# Pinsker bound on the errors of variational states

## Premises and conventions

The system has a Hilbert space of finite dimension, at least 2, and a Hermitian Hamiltonian $H$. The temperature $T$ is positive and $\beta=1/k_BT$. Logarithms are natural, and $0\ln 0=0$. A density operator is a positive semidefinite operator of unit trace. The canonical state and its free energy are

$$\sigma=\frac{e^{-\beta H}}{Z},\qquad Z=\operatorname{Tr}e^{-\beta H},\qquad F_{\rm eq}=-k_BT\ln Z .$$

The eigenvalues $q_j$ of $\sigma$ are positive, and the smallest is called $q_{\min}$.

A **trial state** is any density operator $\rho$ on the same space. It need not commute with $H$ or have full rank. Its variational free energy and its free-energy excess are

$$F[\rho]=\operatorname{Tr}\rho H+k_BT\operatorname{Tr}\rho\ln\rho,\qquad \Delta F=F[\rho]-F_{\rm eq}.$$

Both refer to the whole system described by $\rho$. The **relative entropy** of $\rho$ with respect to a positive definite density operator $\tau$ is

$$D(\rho\Vert\tau)=\operatorname{Tr}\rho\,(\ln\rho-\ln\tau).$$

The trace norm $\Vert X\Vert_1$ of a Hermitian operator is the sum of the absolute values of its eigenvalues. The error of the trial state is measured by the **trace distance**

$$t=\tfrac12\Vert\rho-\sigma\Vert_1 .$$

An **observable** is a Hermitian operator $A$. Its extreme eigenvalues are $A_{\min}$ and $A_{\max}$, and its spectral width is $W=A_{\max}-A_{\min}$. With $\langle A\rangle_\rho=\operatorname{Tr}\rho A$, the error of its trial value is

$$\Delta A=\langle A\rangle_\rho-\langle A\rangle_\sigma .$$

## Statement

Under these premises the following hold for every trial state and every observable.

**Free-energy identity.** The excess is a relative entropy:

$$\Delta F=k_BT\,D(\rho\Vert\sigma)\ge 0. \tag{1}$$

**Pinsker inequality.** The relative entropy bounds the trace norm of the error:

$$D(\rho\Vert\sigma)\ge\tfrac12\Vert\rho-\sigma\Vert_1^2=2t^2. \tag{2}$$

**Bound on observables.** The excess bounds the error of every expectation value:

$$|\Delta A|\le Wt\le(A_{\max}-A_{\min})\sqrt{\frac{\Delta F}{2k_BT}}. \tag{3}$$

**Order of the free-energy error.** The excess lies between two multiples of $t^2$:

$$2k_BT\,t^2\le\Delta F\le\frac{2k_BT}{q_{\min}}\,t^2. \tag{4}$$

At fixed $H$ and $T$, the error of the free energy is therefore of second order in the error of the state. The numerical constants in (2) and (3) cannot be improved if these inequalities are to hold for all systems.

## Proof

### Step 1. Properties of the trace distance

The difference $\delta=\rho-\sigma$ is Hermitian and traceless. Let its eigenvalues be $d_k$, with orthonormal eigenvectors $|k\rangle$. The $d_k$ add up to zero and their absolute values add up to $2t$. Hence the positive ones add up to $t$ and the negative ones to $-t$. If $P$ is the projector on the eigenvectors with $d_k>0$, then

$$\operatorname{Tr}P\delta=t. \tag{5}$$

A sum of squares of nonnegative numbers does not exceed the square of their sum. Applying this separately to the positive eigenvalues and to the magnitudes of the negative ones gives

$$\operatorname{Tr}\delta^2\le t^2+t^2=2t^2. \tag{6}$$

Let $A_c=(A_{\max}+A_{\min})/2$ be the midpoint of the spectrum of $A$. The eigenvalues of $A-A_c$ lie between $-W/2$ and $W/2$, and so does its expectation value in any unit vector. Because $\operatorname{Tr}\delta=0$, subtracting $A_c$ from $A$ leaves $\Delta A=\operatorname{Tr}A\delta$ unchanged. Therefore

$$|\Delta A|=\Big|\sum_k d_k\langle k|(A-A_c)|k\rangle\Big|\le\frac W2\sum_k|d_k|=Wt. \tag{7}$$

This is the first inequality in (3).

### Step 2. Two bounds on the relative entropy

Let $\rho$ have eigenvalues $p_i$ and orthonormal eigenvectors $|u_i\rangle$. Let the positive definite density operator $\tau$ have eigenvalues $r_j$ and orthonormal eigenvectors $|v_j\rangle$. The overlaps $w_{ij}=|\langle u_i|v_j\rangle|^2$ are nonnegative, and completeness of the two bases gives $\sum_i w_{ij}=\sum_j w_{ij}=1$. Evaluating the traces in the eigenbasis of $\rho$ yields

$$D(\rho\Vert\tau)=\sum_i p_i\ln p_i-\sum_{i,j}w_{ij}\,p_i\ln r_j=\sum_{i,j}w_{ij}\,p_i\ln\frac{p_i}{r_j}.$$

The logarithm is concave and lies below its tangent at 1, so $\ln z\le z-1$ for $z>0$. Replacing $z$ by $1/z$ gives $\ln z\ge1-1/z$. With $z=p_i/r_j$, multiplication by $p_i$ leads to

$$p_i-r_j\le p_i\ln\frac{p_i}{r_j}\le\frac{p_i^2}{r_j}-p_i .$$

For $p_i=0$ this chain reads $-r_j\le0\le0$ and is still true. Multiply it by $w_{ij}$ and sum over both indices. The left member gives $\operatorname{Tr}\rho-\operatorname{Tr}\tau=0$, and the right member gives $\operatorname{Tr}\rho^2\tau^{-1}-1$. Thus

$$0\le D(\rho\Vert\tau)\le\operatorname{Tr}\rho^2\tau^{-1}-1. \tag{8}$$

The left inequality is Klein's inequality.

### Step 3. The free-energy identity

The definition of $\sigma$ gives $\ln\sigma=-\beta H-\ln Z$. Inserting this in the relative entropy and using $\operatorname{Tr}\rho=1$,

$$D(\rho\Vert\sigma)=\operatorname{Tr}\rho\ln\rho+\beta\operatorname{Tr}\rho H+\ln Z=\beta\,\big(F[\rho]-F_{\rm eq}\big).$$

By (8) with $\tau=\sigma$ this quantity is nonnegative, which proves (1).

### Step 4. A family of comparison states

For real $s$ define

$$\psi(s)=\ln\operatorname{Tr}e^{\ln\sigma+sA},\qquad \tau_s=e^{\ln\sigma+sA-\psi(s)}.$$

The operator $\tau_s$ is the exponential of a Hermitian operator and has unit trace, so it is a positive definite density operator. It is the canonical state of the Hamiltonian $H-sk_BTA$. At $s=0$ one has $\psi(0)=0$ and $\tau_0=\sigma$.

Since $\ln\tau_s=\ln\sigma+sA-\psi(s)$, the relative entropy of the trial state with respect to $\tau_s$ is

$$D(\rho\Vert\tau_s)=D(\rho\Vert\sigma)-s\langle A\rangle_\rho+\psi(s).$$

The left side is nonnegative by (8). For every real $s$, therefore,

$$D(\rho\Vert\sigma)\ge s\langle A\rangle_\rho-\psi(s). \tag{9}$$

An upper bound on $\psi$ thus gives a lower bound on the relative entropy.

### Step 5. Slope and curvature of $\psi$

Let $Y(s)$ be a differentiable matrix function, and put $Y_0=Y(s)$ and $Y_1=Y(s+h)$. The product rule gives

$$\frac{d}{du}\left[e^{uY_1}e^{(1-u)Y_0}\right]=e^{uY_1}(Y_1-Y_0)\,e^{(1-u)Y_0}.$$

Integrating over $u$ from 0 to 1, dividing by $h$ and letting $h\to0$ gives Duhamel's formula,

$$\frac{d}{ds}e^{Y}=\int_0^1e^{uY}\,\frac{dY}{ds}\,e^{(1-u)Y}\,du .$$

Take $Y=\ln\tau_s$, whose derivative is the Hermitian operator $B=A-\psi'(s)$. Then

$$\frac{d\tau_s}{ds}=\int_0^1\tau_s^{\,u}\,B\,\tau_s^{\,1-u}\,du. \tag{10}$$

The trace of the left side vanishes because $\operatorname{Tr}\tau_s=1$ for all $s$. By cyclic invariance, the trace of the right side is $\operatorname{Tr}\tau_sB$. Hence

$$\psi'(s)=\operatorname{Tr}\tau_sA,\qquad \psi'(0)=\langle A\rangle_\sigma .$$

A second differentiation gives $\psi''=\operatorname{Tr}(A\,d\tau_s/ds)$. Here $A$ may be replaced by $B$, since the two differ by a multiple of the identity and $d\tau_s/ds$ is traceless. Insert (10) and use the eigenbasis of $\tau_s$, with eigenvalues $r_m$:

$$\psi''(s)=\sum_{m,n}|B_{mn}|^2\int_0^1r_m^{\,u}\,r_n^{\,1-u}\,du .$$

Convexity of the exponential function gives $r_m^{\,u}r_n^{\,1-u}\le u\,r_m+(1-u)\,r_n$, so each integral is at most $(r_m+r_n)/2$. Because $|B_{mn}|=|B_{nm}|$, the two halves contribute equally, and

$$\psi''(s)\le\sum_{m,n}r_m|B_{mn}|^2=\operatorname{Tr}\tau_sB^2 .$$

The right side is the variance of $A$ in the state $\tau_s$. Writing $B=(A-A_c)-(\psi'-A_c)$ and expanding the square gives

$$\operatorname{Tr}\tau_sB^2=\operatorname{Tr}\tau_s(A-A_c)^2-(\psi'-A_c)^2\le\frac{W^2}{4},$$

because no eigenvalue of $(A-A_c)^2$ exceeds $W^2/4$. Thus $\psi''(s)\le W^2/4$ for all real $s$. Taylor's theorem with the integral remainder then gives, for either sign of $s$,

$$\psi(s)=s\,\psi'(0)+s^2\int_0^1(1-v)\,\psi''(sv)\,dv\le s\langle A\rangle_\sigma+\frac{s^2W^2}{8}. \tag{11}$$

### Step 6. The Pinsker inequality and the bound on observables

Inserting (11) in (9) gives

$$D(\rho\Vert\sigma)\ge s\,\Delta A-\frac{s^2W^2}{8}.$$

For $W>0$ the right side is a parabola in $s$ with its maximum at $s=4\Delta A/W^2$. At that point

$$D(\rho\Vert\sigma)\ge\frac{4(\Delta A)^2}{W^2}-\frac{2(\Delta A)^2}{W^2}=\frac{2(\Delta A)^2}{W^2}. \tag{12}$$

If $t=0$, inequality (2) follows from (8). If $t>0$, the operator $\delta$ has both positive and negative eigenvalues. The projector $P$ of Step 1 then has both 0 and 1 as eigenvalues, so its spectral width is 1. Choose $A=P$ in (12). By (5) its error is $t$, and so $D(\rho\Vert\sigma)\ge2t^2$. This proves (2).

Combining (2) with (1) gives

$$t\le\sqrt{\frac{\Delta F}{2k_BT}} .$$

Together with (7) this proves (3), including the case $W=0$. Squaring it gives the left inequality in (4).

### Step 7. The upper bound on the excess

Set $\tau=\sigma$ and $\rho=\sigma+\delta$ in the right member of (8). Cyclic invariance of the trace and $\operatorname{Tr}\delta=0$ give

$$\operatorname{Tr}\rho^2\sigma^{-1}-1=\operatorname{Tr}\sigma+2\operatorname{Tr}\delta+\operatorname{Tr}\delta^2\sigma^{-1}-1=\operatorname{Tr}\delta^2\sigma^{-1}.$$

In the eigenbasis of $\sigma$ the diagonal elements of $\delta^2$ are nonnegative. With (6),

$$D(\rho\Vert\sigma)\le\sum_j\frac{(\delta^2)_{jj}}{q_j}\le\frac{\operatorname{Tr}\delta^2}{q_{\min}}\le\frac{2t^2}{q_{\min}} .$$

Multiplication by $k_BT$ gives the right inequality in (4).

### Step 8. The constants cannot be improved

Take two states of equal energy, so that $\sigma=\operatorname{diag}(\tfrac12,\tfrac12)$. Let $\rho=\operatorname{diag}(\tfrac12+t,\tfrac12-t)$ with $0<t<\tfrac12$, and let $A=\operatorname{diag}(1,0)$. The trace distance is $t$, the width is $W=1$ and the error is $\Delta A=t$, so (7) is an equality. The relative entropy is

$$D(\rho\Vert\sigma)=\left(\tfrac12+t\right)\ln(1+2t)+\left(\tfrac12-t\right)\ln(1-2t)=2t^2+\tfrac43t^4+O(t^6).$$

The ratio $D/2t^2$ tends to 1 as $t\to0$. A larger constant in (2), or a smaller one in (3), would therefore be violated by this example at sufficiently small $t$. This completes the proof.

## Consequences

**Uniqueness of the minimum.** By (4), $\Delta F=0$ implies $t=0$. The canonical state is thus the unique minimiser of $F[\rho]$.

**Orders of the errors.** Let $\rho=\sigma+\lambda X$, where $X$ is a fixed nonzero traceless Hermitian operator and $|\lambda|$ is small enough for $\rho$ to be positive. Then $t=|\lambda|\,\Vert X\Vert_1/2$, and (4) places $\Delta F$ between two positive multiples of $\lambda^2$. The error $\Delta A=\lambda\operatorname{Tr}XA$ is of first order whenever $\operatorname{Tr}XA\ne0$.

**A sufficient accuracy.** By (3), every observable is correct to within a fraction $\varepsilon$ of its spectral width if

$$\Delta F\le2k_BT\,\varepsilon^2. \tag{13}$$

**Use without the equilibrium free energy.** Any lower bound $F_{\rm low}\le F_{\rm eq}$ gives $\Delta F\le F[\rho]-F_{\rm low}$. Inequality (3) therefore remains true with $F[\rho]-F_{\rm low}$ in place of $\Delta F$.

## Numerical illustration: the ortho fraction of H₂ at 77 K

### Model

One hydrogen molecule is modelled as a rigid linear rotor with two identical spin-½ nuclei. Translation and vibration are left out, and the energy is taken to be independent of nuclear spin. The levels are

$$E_J=k_B\theta\,J(J+1),\qquad J=0,1,\dots,9 .$$

The rotational temperature $\theta$ has the assumed value 85 K. The cutoff at $J=9$ is also assumed and makes the dimension finite. All numbers below are results of this model.

The electronic state is taken to be symmetric under exchange of the nuclei, and the rotational function acquires the factor $(-1)^J$. The total state of two identical fermions must be antisymmetric. Even $J$ therefore combines with the antisymmetric spin singlet (para), and odd $J$ with the symmetric spin triplet (ortho). With $y=\theta/T$,

$$Z=Z_p+Z_o,\qquad Z_p=\sum_{J\ \rm even}(2J+1)\,e^{-yJ(J+1)},\qquad Z_o=3\sum_{J\ \rm odd}(2J+1)\,e^{-yJ(J+1)} .$$

The observable $A$ is the projector on the ortho states. Its width is $W=1$ and its expectation value is the ortho fraction. The state $\sigma$ describes full equilibrium between the two species, with ortho fraction $x_{\rm eq}=Z_o/Z$.

At 77 K the thermal energy $k_BT$ is 6.64 meV. The sums are $Z_p$ = 1.0066 and $Z_o$ = 0.9895, which give $x_{\rm eq}$ = 0.4957.

### Trial states

Let $\Pi_0$ project on the single state with $J=0$, and $\Pi_1$ on the nine states with $J=1$. The trial family is

$$\rho_x=(1-x)\,\Pi_0+\frac x9\,\Pi_1,\qquad 0<x<1 .$$

Its ortho fraction is $x$, and its variational free energy is given by

$$\beta F[\rho_x]=2yx+(1-x)\ln(1-x)+x\ln\frac x9 .$$

The first derivative with respect to $x$ is $2y+\ln\{x/[9(1-x)]\}$. The second derivative, $1/[x(1-x)]$, is positive. The minimum therefore lies at the zero of the first derivative,

$$x_*=\frac{9e^{-2y}}{Z_1},\qquad Z_1=1+9e^{-2y}.$$

Substituting $2y-\ln9=\ln[(1-x_*)/x_*]$ and $\ln(1-x_*)=-\ln Z_1$, and subtracting $\beta F_{\rm eq}=-\ln Z$, gives

$$\frac{\Delta F}{k_BT}=x\ln\frac{x}{x_*}+(1-x)\ln\frac{1-x}{1-x_*}+\ln\frac{Z}{Z_1}. \tag{14}$$

The operators $\rho_x$ and $\sigma$ are diagonal in the same basis, and their difference is negative on all states with $J\ge2$. By Step 1 the trace distance is the sum of the positive eigenvalues of that difference:

$$t=\max\!\left(1-x-\frac1Z,\,0\right)+\max\!\left(x-\frac{9e^{-2y}}{Z},\,0\right). \tag{15}$$

### Results

The table lists (14), the error of the ortho fraction, the distance (15) and the bound (3) for the optimum and four other members of the family.

| Trial fraction $x$ | $\Delta F$ (meV) | Error $\lvert x-x_{\rm eq}\rvert$ | Distance $t$ | Bound $\sqrt{\Delta F/2k_BT}$ |
|---|---|---|---|---|
| 0.25 | 0.873 | 0.2457 | 0.2490 | 0.2565 |
| $x_*$ = 0.4974 | 0.0222 | 0.0016 | 0.0033 | 0.0409 |
| 0.55 | 0.0591 | 0.0543 | 0.0543 | 0.0667 |
| 0.75 | 0.908 | 0.2543 | 0.2543 | 0.2616 |
| 0.9 | 2.49 | 0.4043 | 0.4043 | 0.4334 |

In each row the error is at most the distance, and the distance is at most the bound, as (3) requires. For $x$ = 0.75, which corresponds to the 3 : 1 ratio of the spin weights, the error reaches 97.2 % of the bound.

The error $|x-x_{\rm eq}|$ is compared with the distance $t$ and the bound $\sqrt{\Delta F/2k_BT}$ in the figure, as functions of the trial fraction $x$ at $T$ = 77 K and $\theta$ = 85 K. The error and the distance nearly coincide, and the bound follows them closely on both flanks. Near the optimum $x_*$ they fall almost to zero, whereas the bound levels off at its minimum of 0.0409.

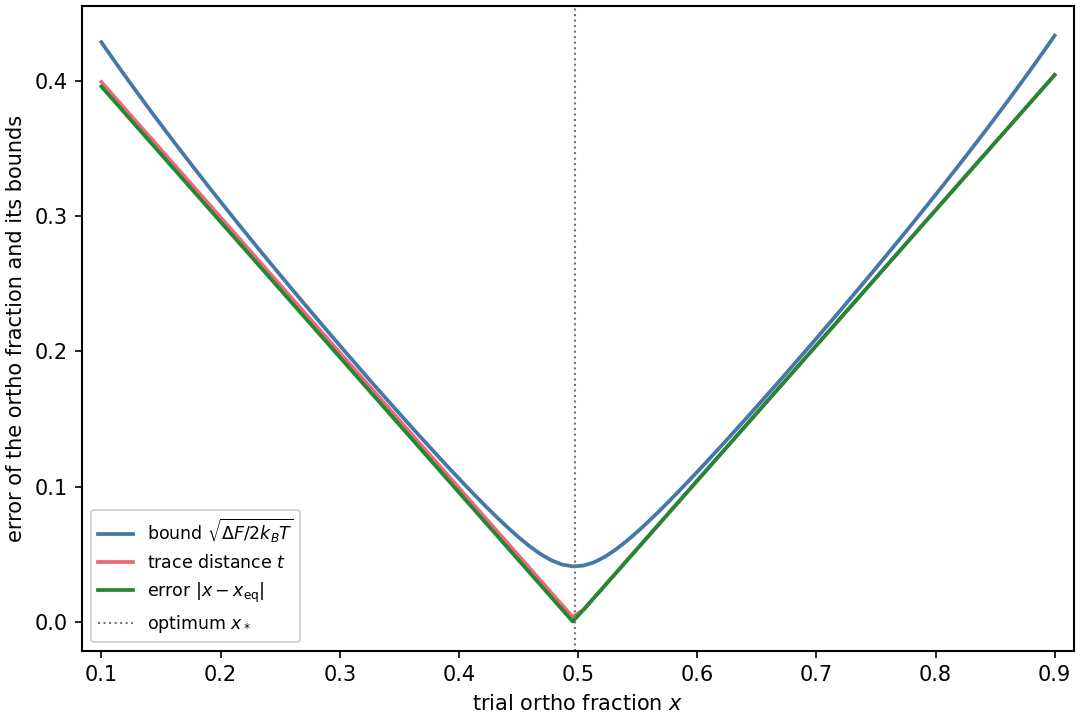

At the optimum, (14) and (15) reduce to $\Delta F=k_BT\ln(Z/Z_1)$ and $t=1-Z_1/Z$, so that $\Delta F=-k_BT\ln(1-t)\ge k_BT\,t$. This excess arises from leaving the levels with $J\ge2$ empty. It is 150 times the lower limit $2k_BT\,t^2$ in (4), and the bound on the ortho fraction is 25 times the error.

By (13), an ortho fraction correct to within 0.01 is guaranteed when $\Delta F$ is at most 0.00133 meV. The optimum has a larger excess than this and a smaller error than 0.01, so condition (13) is sufficient but not necessary. From its excess of 0.0222 meV, inequality (3) places the equilibrium ortho fraction of the model between 0.456 and 0.538, an interval that contains the directly computed value 0.4957.

